Dear colleague,

A flux qubit tunnels between two wells, and an LC resonator follows the tunnelling flux. A fast resonator makes the qubit heavier. A slow one leaves the tunnelling path alone and multiplies the splitting by an overlap factor. The six problems below derive both statements and end with your circuit.

**Conventions.** The coordinate $x$ has mass $m$ and a symmetric potential $V(x)$ with minima at $\pm a$, where $V=0$ and $V''(\pm a)=m\omega^2$. The mode has coordinate $q$, mass $M$ and frequency $W$. The total potential is
$$V(x)+\frac{MW^2}{2}\left(q+\kappa x\right)^2,\qquad \kappa=\frac{c}{MW^2},$$
with $c$ the bilinear coupling constant. Imaginary time is $\tau$, a dot means $d/d\tau$, and paths carry the weight $e^{-S/\hbar}$. The temperature is zero. $\Delta$ is the full energy difference of the lowest doublet, and $\Delta_0$ is its value without the mode. I take $S_0\gg\hbar$, where $S_0$ is the action of the uncoupled kink.

## Problem 1. The bare kink

*For $V=\dfrac{m\omega^2}{8a^2}(x^2-a^2)^2$, find the path from $-a$ to $a$ and its action.*

**Solution.** In imaginary time the equation of motion is $m\ddot x=V'(x)$. A path that starts at rest on $-a$ has $m\dot x^2/2=V$, so
$$\dot x=\frac{\omega}{2a}(a^2-x^2),\qquad x(\tau)=a\tanh\frac{\omega\tau}{2}.$$
The kinetic and potential parts of the action are equal, which gives
$$S_0=\int m\dot x^2\,d\tau=\int_{-a}^{a}\sqrt{2mV}\,dx=\frac23\,m\omega a^2 .$$
The kink lasts for a time of order $1/\omega$. This is the time with which $1/W$ has to be compared.

## Problem 2. Eliminating the mode

*Integrate out $q$ for a given path $x(\tau)$ that joins the two wells.*

**Solution.** Put $u=q+\kappa x$ and $v=\dot x$. The action of the mode becomes
$$\int\left[\frac M2(\dot u-\kappa v)^2+\frac{MW^2}{2}u^2\right]d\tau ,$$
and $u$ vanishes at both ends, because $q$ rests at $-\kappa x$ in either well. Let $\tilde v(\nu)=\int v\,e^{i\nu\tau}d\tau$, and likewise for $u$. Each Fourier component contributes
$$\frac M2\left(|A-\kappa\tilde v|^2+\frac{W^2}{\nu^2}|A|^2\right),\qquad A=-i\nu\tilde u .$$
The minimum lies at $A=\kappa\tilde v\,\nu^2/(\nu^2+W^2)$. Inserting it leaves
$$S_{\rm int}=\frac{M\kappa^2}{2}\int\frac{d\nu}{2\pi}\,\frac{W^2}{\nu^2+W^2}\,|\tilde v(\nu)|^2 .$$
The integral over $q$ is Gaussian, so its fluctuation factor does not depend on $x$ and drops out of $\Delta$. Since $e^{-W|\tau|}$ has the transform $2W/(\nu^2+W^2)$, the same action reads
$$S_{\rm int}=\frac{M\kappa^2W}{4}\iint \dot x(\tau)\,\dot x(\tau')\,e^{-W|\tau-\tau'|}\,d\tau\,d\tau' .$$
The mode therefore couples velocities of $x$ at times up to about $1/W$ apart. It adds nothing while $x$ rests in a well, and $S_{\rm int}\ge0$.

## Problem 3. One formula for a rigid kink

*Evaluate $S_{\rm int}$ on the bare kink of Problem 1 for any ratio $r=W/\omega$.*

**Solution.** The velocity $\dot x=(a\omega/2)\,\mathrm{sech}^2(\omega\tau/2)$ has the transform
$$\tilde v(\nu)=2a\,\frac{\pi\nu/\omega}{\sinh(\pi\nu/\omega)} .$$
Define
$$g=\frac{M\kappa^2Wa^2}{\hbar}=\frac{c^2a^2}{\hbar MW^3}.$$
With $s=\nu/\omega$ the action becomes $S_{\rm int}=\hbar g\,F(r)$, where
$$F(r)=\frac{2r}{\pi}\int_0^\infty\frac{1}{s^2+r^2}\left(\frac{\pi s}{\sinh\pi s}\right)^2ds .$$
Let $n(s)=1/(e^{2\pi s}-1)$. Its derivative is $n'=-(\pi/2)/\sinh^2(\pi s)$, and one integration by parts yields
$$F(r)=8r^3\int_0^\infty\frac{s\,n(s)}{(s^2+r^2)^2}\,ds .$$
Binet's second formula for the digamma function $\psi$, valid for $r>0$, is
$$\psi(r)=\ln r-\frac1{2r}-2\int_0^\infty\frac{s\,n(s)}{s^2+r^2}\,ds .$$
Differentiating it with respect to $r$ supplies the integral, and with the trigamma function $\psi_1=\psi'$
$$F(r)=2r^2\psi_1(r)-2r-1 .$$
The two ends follow from the expansions of $\psi_1$:
$$F\to1-2r\quad(r\to0),\qquad F\to\frac1{3r}-\frac1{15r^3}\quad(r\to\infty).$$
The bare kink is a trial path for the coupled problem. Hence the least total action is at most $S_0+\hbar gF(r)$. The next two problems remove the assumption of a rigid path in each limit.

The closed form $F(r)=2r^2\psi_1(r)-2r-1$ for the rigid quartic kink is plotted against the frequency ratio, together with the smaller of its two leading limits, $1$ for a slow mode and $1/(3r)$ for a fast one. The limits meet at $r=1/3$, where $F$ is only 0.58, and $F$ approaches them smoothly from below on either side.

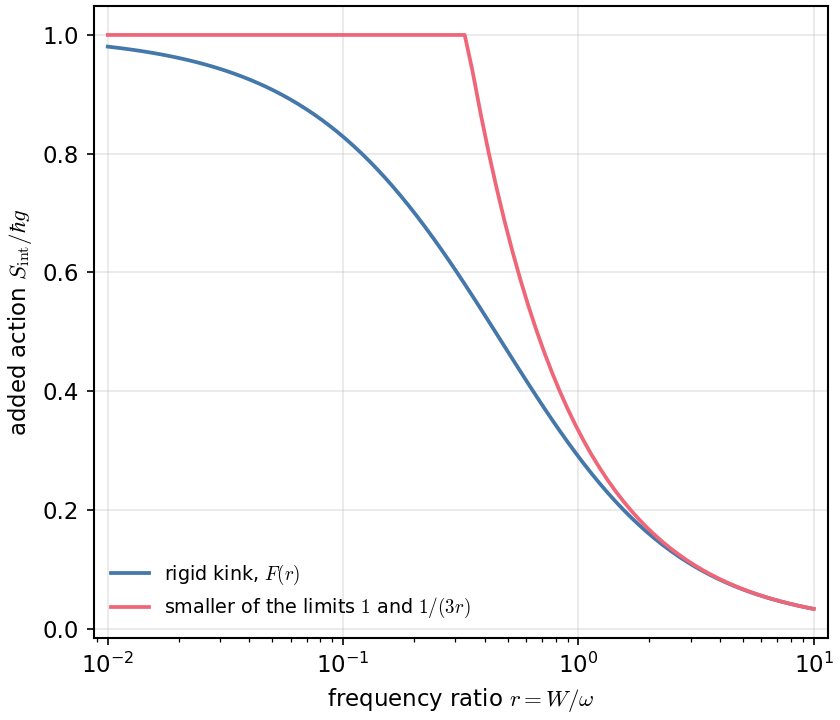

## Problem 4. The fast mode

*Let $W/\omega\to\infty$ at fixed $M\kappa^2$. What problem does $x$ solve?*

**Solution.** For frequencies $\nu\ll W$ the factor $W^2/(\nu^2+W^2)$ tends to 1, and Parseval's theorem gives
$$S_{\rm int}\to\frac{M\kappa^2}{2}\int\dot x^2\,d\tau .$$
This is a kinetic energy. The coordinate $x$ moves in the unchanged potential $V$ with the mass
$$\boxed{m^*=m+M\kappa^2=m+\frac{c^2}{MW^4}}$$
The mode follows as $q=-\kappa x$, and its own kinetic energy is the extra inertia. From $S=\int\sqrt{2mV}\,dx$ the kink action becomes
$$S^*=S_0\sqrt{m^*/m},$$
so the exponent of the splitting grows in magnitude. The path changes as well: for the quartic well the kink has the frequency $\omega^*=\omega\sqrt{m/m^*}$ and lasts longer.

The inequality $1-\nu^2/W^2\le W^2/(\nu^2+W^2)\le1$ bounds the error on this path. For the quartic kink $\int\ddot x^2d\tau=(\omega^{*2}/5)\int\dot x^2d\tau$. The mass term therefore overestimates $S_{\rm int}$ by at most the fraction $\omega^{*2}/(5W^2)$ of itself.

## Problem 5. The slow mode

*Let $W/\omega\to0$ at fixed $g$, with $\Delta_0\ll\hbar W$. Find $\Delta$ from the path integral, and confirm it with wave functions.*

**Solution by paths.** During one kink $W|\tau-\tau'|$ is small, so the exponential in $S_{\rm int}$ tends to 1 and
$$S_{\rm int}\to\frac{M\kappa^2W}{4}\left(\int\dot x\,d\tau\right)^2=\frac{M\kappa^2W}{4}(2a)^2=\hbar g .$$
This number depends on the end points alone. It exerts no force on the kink and does not alter the fluctuations around it. Each kink keeps its shape and prefactor and gains the factor $e^{-g}$.

The splitting follows from a sum over many kinks, so they must also be independent. A neighbouring kink and antikink at distance $s$ interact through the same kernel with the action $-2\hbar g\,e^{-Ws}$. Their mean distance is $2\hbar/\Delta$. The condition $\Delta_0\ll\hbar W$ makes this distance much longer than $1/W$, and the interaction drops out. Therefore
$$\boxed{\Delta=\Delta_0\,e^{-g}=\Delta_0\exp\left(-\frac{c^2a^2}{\hbar MW^3}\right)}$$

Fixed $g$ is part of the premise. By Problem 3 the next term in the action of the quartic kink is $-2\hbar gW/\omega$. It comes from the added potential $MW^2\kappa^2x^2/2$ that $x$ feels while $q$ stands at 0, which raises the wells relative to the barrier top. The kink is intact when $gW/\omega\ll1$.

**Solution by wave functions.** For $W\ll\omega$ keep the lowest doublet of $x$ and replace $x$ by $a\sigma_z$:
$$H=-\frac{\Delta_0}{2}\sigma_x+\frac{p_q^2}{2M}+\frac{MW^2}{2}(q+\kappa a\sigma_z)^2 .$$
Without $\Delta_0$ there are two degenerate ground states, with the oscillator centred at $q=\mp\kappa a$. Their overlap is
$$\sqrt{\frac{MW}{\pi\hbar}}\int e^{-MW[(q-\kappa a)^2+(q+\kappa a)^2]/2\hbar}\,dq=e^{-MW\kappa^2a^2/\hbar}=e^{-g}.$$
Degenerate perturbation theory to first order in $\Delta_0$ gives $\Delta=\Delta_0e^{-g}$ again. The path integral and the overlap describe the same event: $x$ crosses before $q$ can move, and the oscillator must then be found in its new ground state.

## Problem 6. Your qubit and two resonators

*A superconducting loop of inductance $L$ contains one junction with critical current $I_c$ and capacitance $C$. It is biased at half a flux quantum. A mutual inductance $\Lambda$ couples it to a resonator with inductance $L_r$ and capacitance $C_r$. Map the circuit onto the model and find $\Delta/\Delta_0$ for a slow and for a fast resonator.*

**Solution.** Let $x$ be the loop flux minus the bias flux, $q$ the resonator flux and $\varphi_0=\hbar/2e$, with $e>0$. The magnetic energy is half the quadratic form of the inverse inductance matrix. Completing the square turns it into
$$\frac{x^2}{2L}+\frac{(q+\kappa x)^2}{2L'},\qquad \kappa=-\frac{\Lambda}{L},\qquad L'=L_r-\frac{\Lambda^2}{L}.$$
The half-quantum bias reverses the sign of the Josephson term, so up to a constant
$$V(x)=\frac{x^2}{2L}+I_c\varphi_0\cos\frac{x}{\varphi_0}.$$
If $LI_c/\varphi_0>1$, then $V''(0)<0$, and $x=0$ is a barrier top with a well on each side. The capacitances play the part of the masses, $m=C$ and $M=C_r$. The resonator has $W=1/\sqrt{L'C_r}$ and impedance $Z=\sqrt{L'/C_r}$, hence $MW=1/Z$. The two results become
$$C^*=C+\frac{\Lambda^2}{L^2}C_r\quad\text{(fast)},\qquad g=\frac{\Lambda^2}{L^2}\,\frac{a^2}{\hbar Z}\quad\text{(slow)}.$$
Problems 4 and 5 used the quartic well for the error estimates alone, so both formulas apply to this $V$.

For a model qubit I assume $L$ = 0.2 nH, $C$ = 5 fF and $I_c$ = 2.5 µA. Then $LI_c/\varphi_0$ = 1.52, and the minima lie at $a/\varphi_0$ = 1.52. The well frequency is $\omega/2\pi$ = 153 GHz. Numerical diagonalisation of the uncoupled qubit gives $\Delta_0/h$ = 0.382 GHz.

The two resonators, each coupled alone, have these assumed elements:

| | slow | fast |
|---|---|---|
| $L_r$ (nH) | 1 | 0.08 |
| $C_r$ (fF) | 700 | 1 |
| $\Lambda$ (nH) | 0.015 | 0.11 |
| $W/2\pi$ (GHz) | 6.02 | 1140 |
| $W/\omega$ | 0.0395 | 7.47 |

*Slow resonator.* Here $\hbar W$ exceeds ten times $\Delta_0$, while $W$ is below a tenth of $\omega$. With $Z$ = 37.8 Ω the exponent is $g$ = 0.352, and
$$\Delta/\Delta_0=e^{-g},$$
which equals 0.703. Diagonalising the full two-mode Hamiltonian gives 0.752. The formula is the leading term for small $W/\omega$, $\hbar/S_0$ and $\Delta_0/\hbar W$, and the full Hamiltonian keeps all three finite.

*Fast resonator.* Here $W$ exceeds five times $\omega$. The effective capacitance is $C^*$ = 5.30 fF. Solving the qubit alone with $C^*$ in place of $C$ gives $\Delta/\Delta_0$ = 0.785. For the two-mode check it is convenient to use $u=q+\kappa x$ as the resonator coordinate. With the momenta $p$ of $x$ and $P$ of $u$,
$$H=\frac{(p+\kappa P)^2}{2C}+V(x)+\frac{P^2}{2C_r}+\frac{u^2}{2L'} .$$
Its diagonalisation gives $\Delta/\Delta_0$ = 0.792.

The frequency ratio decides which formula to use. The fast resonator has the overlap exponent $g$ = 5.12, and the slow-mode formula would predict $\Delta/\Delta_0$ = 0.00597. That is less than a tenth of the splitting found with $C^*$. The fast resonator moves along with the flux during the crossing, so the qubit pays for added capacitance and not for the overlap of two displaced ground states.